# Arsenic arc source: power sets the density, particle balance sets the electron temperature

## Model and conventions

A closed cylindrical arc chamber holds monatomic arsenic vapour of density $n_g$. Temperatures are in energy units, so $T_e$ stands for $k_B$ times the electron temperature. The premises are:

- The thermal electrons are Maxwellian and ionise ground-state atoms in single impacts. Fast cathode electrons deliver the power $P$ to them and are taken to ionise nothing themselves.
- Every ion is As$^+$ of mass $M$. The ions are cold, do not recombine in the volume, and leave at the Bohm speed $u_B=\sqrt{T_e/M}$.
- The bulk plasma density $n$ is uniform and falls to $hn$ at the sheath edge. The factor $h$ is the same on every surface, aperture included, and does not depend on $n$ or $P$.
- The vapour density $n_g$ stays fixed when $P$ changes.

| Quantity | Value | Status |
|---|---|---|
| Chamber radius $r$ | 20 mm | given |
| Chamber length $\ell$ | 100 mm | given |
| Extraction slit area $A_s$ | 80 mm² | given |
| Vapour density $n_g$ | 5 × 10¹⁹ m⁻³ | given |
| Ion mass $M$ | 74.92 amu | given |
| Sheath-edge factor $h$ | 0.5 | assumed |
| Ionisation threshold $E_{iz}$ | 10 eV | assumed |
| Cross-section scale $\sigma_0$ | 5 × 10⁻²⁰ m² | assumed |
| Collisional energy per ion created $E_c$ | 30 eV | assumed |
| Surface-loss factor $\gamma$ | 7.5 | assumed |

The total surface, slit included, is $A=2\pi r(r+\ell)$, and the volume is $V=\pi r^2\ell$. The effective loss area is $A_{\rm eff}=hA$, which gives

$$d_{\rm eff}=\frac{V}{A_{\rm eff}}=\frac{r\ell}{2h(r+\ell)},$$

or 16.7 mm here.

In steady state each ion–electron pair lost has cost the electrons an energy $E_T(T_e)=E_c+\gamma T_e$. The first term is spent in collisions and the second is carried to the surfaces. The power balance is therefore

$$P=n\,u_B A_{\rm eff}\,E_T(T_e).$$

The source starts in a steady state at $P_1$ = 100 W, with $T_1$ = 3.12 eV and $n_1$ = 7.73 × 10¹⁷ m⁻³. Both values follow from the mended derivation below. The power is then doubled to $P_2$ = 200 W. What is the new electron temperature?

## Wrong attempt

**This section is wrong. Its answer must not be used.**

1. The electrons receive twice the power.
2. The chamber and the vapour density are unchanged, so the plasma density stays at $n_1$.
3. The power balance at $P_2$, divided by the balance at $P_1$, then gives

$$\sqrt{\frac{T_w}{T_1}}\;\frac{E_c+\gamma T_w}{E_c+\gamma T_1}=2 .$$

4. The root is $T_w$ = 6.15 eV. The extra power has made the electrons hotter. **(Wrong answer.)**

## The symptom

Count the particles at $T_w$. With the ionisation rate coefficient $K_{iz}$, the ion content of the chamber obeys

$$V\frac{dn}{dt}=n\,n_gK_{iz}V-n\,u_BA_{\rm eff}.$$

Define $S$ as production divided by loss, $S=n_g d_{\rm eff}K_{iz}/u_B$. Then

$$\frac{1}{n}\frac{dn}{dt}=\frac{u_B}{d_{\rm eff}}\,(S-1).$$

A steady state with $n>0$ requires $S=1$. With the rate coefficient derived below, $T_w$ gives $S$ = 4.84. Production exceeds loss, and at that temperature the density would grow by a factor $e$ in 1.54 × 10⁻⁶ s. The attempt used a steady-state power balance for a plasma that is not steady.

## The faulty line

The fault is line 2. Fixed walls and fixed vapour density do not fix the plasma density. The quantity $n$ is an unknown, and so is $T_e$. Two unknowns need two balances, and the attempt replaced the particle balance by the guess $n=n_1$.

## Mended derivation

**Step 1: rate coefficient.** Take the assumed model cross-section $\sigma(E)=\sigma_0(1-E_{iz}/E)$ for $E>E_{iz}$, and zero below. Averaging $\sigma v$ over the Maxwellian, with $x=E/T_e$, gives

$$K_{iz}=\sigma_0\sqrt{\frac{8T_e}{\pi m_e}}\int_{E_{iz}/T_e}^{\infty}\left(x-\frac{E_{iz}}{T_e}\right)e^{-x}\,dx
=\sigma_0\sqrt{\frac{8T_e}{\pi m_e}}\;e^{-E_{iz}/T_e}.$$

**Step 2: particle balance.** Set volume ionisation equal to the loss at walls and aperture:

$$n\,n_gK_{iz}V=n\,u_BA_{\rm eff}.$$

Both sides are proportional to $n$, so the plasma density cancels:

$$\boxed{\frac{K_{iz}(T_e)}{u_B(T_e)}=\frac{1}{n_g d_{\rm eff}}}$$

Power does not appear in this condition.

**Step 3: solve for the temperature.** The factor $\sqrt{T_e}$ in $K_{iz}$ cancels the one in $u_B$, which leaves

$$S=\Lambda e^{-E_{iz}/T_e}=1,\qquad
\Lambda=n_g d_{\rm eff}\sigma_0\sqrt{\frac{8M}{\pi m_e}},\qquad
T_e=\frac{E_{iz}}{\ln\Lambda}.$$

As $T_e$ runs from zero to infinity, $S$ rises steadily from 0 towards $\Lambda$. There is thus one solution if $\Lambda>1$ and none otherwise. Here $\Lambda$ = 24.6, and $T_e$ = 3.12 eV at both powers.

**Step 4: let the power set the density.** With $T_e$ known, the power balance gives

$$n=\frac{P}{u_BA_{\rm eff}E_T(T_e)}.$$

Everything in the denominator is fixed, so $n\propto P$. Doubling the power raises the density from 7.73 × 10¹⁷ to 1.55 × 10¹⁸ m⁻³.

Where does the steady state move when the power is doubled? The curves give the density that satisfies the power balance at each $T_e$ for $P_1$ = 100 W and $P_2$ = 200 W, with the chamber and the model parameters held fixed; the vertical line is the particle balance at $n_g$ = 5 × 10¹⁹ m⁻³. The steady state climbs this vertical line from the lower curve to the upper one, whereas the wrong attempt followed the horizontal line $n=n_1$ to the upper curve at $T_w$ = 6.15 eV.

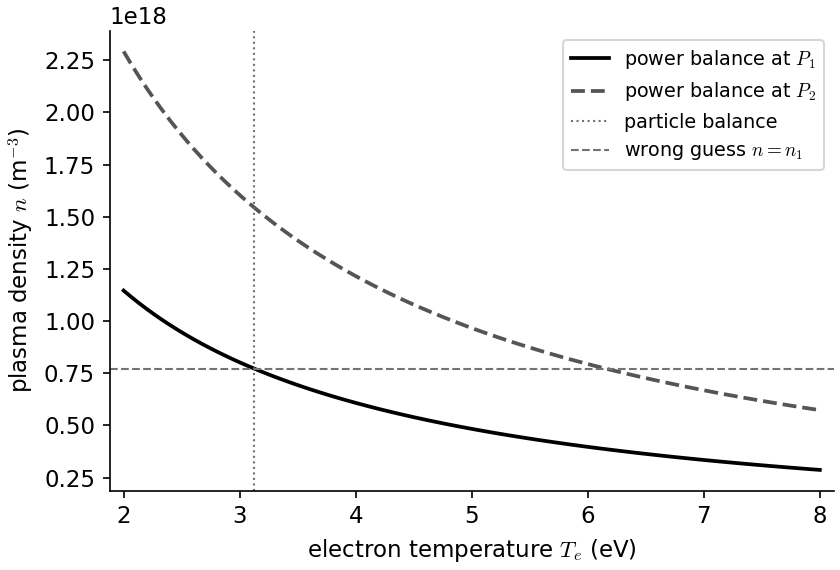

**Step 5: follow the density to the beam.** Let the slit pass the full ion flux $hnu_B$ that reaches it. The extracted current is

$$I=e\,h\,n\,u_BA_s=\frac{eP}{E_T(T_e)}\,\frac{A_s}{A}.$$

It doubles with the power too.

## Size of the error

All values are for the model source at $P_2$ = 200 W.

| Quantity | Wrong attempt | Mended result |
|---|---|---|
| $T_e$ (eV) | 6.15 | 3.12 |
| $n$ (m⁻³) | 7.73 × 10¹⁷ | 1.55 × 10¹⁸ |
| $I$ (mA) | 13.9 | 19.9 |

The wrong temperature is too high by 3.03 eV, or 97.0 % of the right value. The wrong density is half the right one. The higher Bohm speed makes up part of that deficit in the current, which still comes out 29.8 % too low.

## When power does move the temperature

The formula for $T_e$ contains $n_g$. If the premise of fixed vapour density is dropped, power can act on $T_e$ indirectly by changing $n_g$. Differentiating $T_e=E_{iz}/\ln\Lambda$ at fixed $d_{\rm eff}$ gives

$$\frac{dT_e}{d\ln n_g}=-\frac{T_e^2}{E_{iz}}.$$

A thinner vapour therefore needs hotter electrons. If $n_g$ fell to 0.9 of its starting value, $T_e$ would rise from 3.12 to 3.23 eV.

To predict the effect of a power change, first ask whether it alters $n_g$ or $d_{\rm eff}$. If their values at the new power are known, solve the particle balance for $T_e$ with them, then use the power balance to find $n$.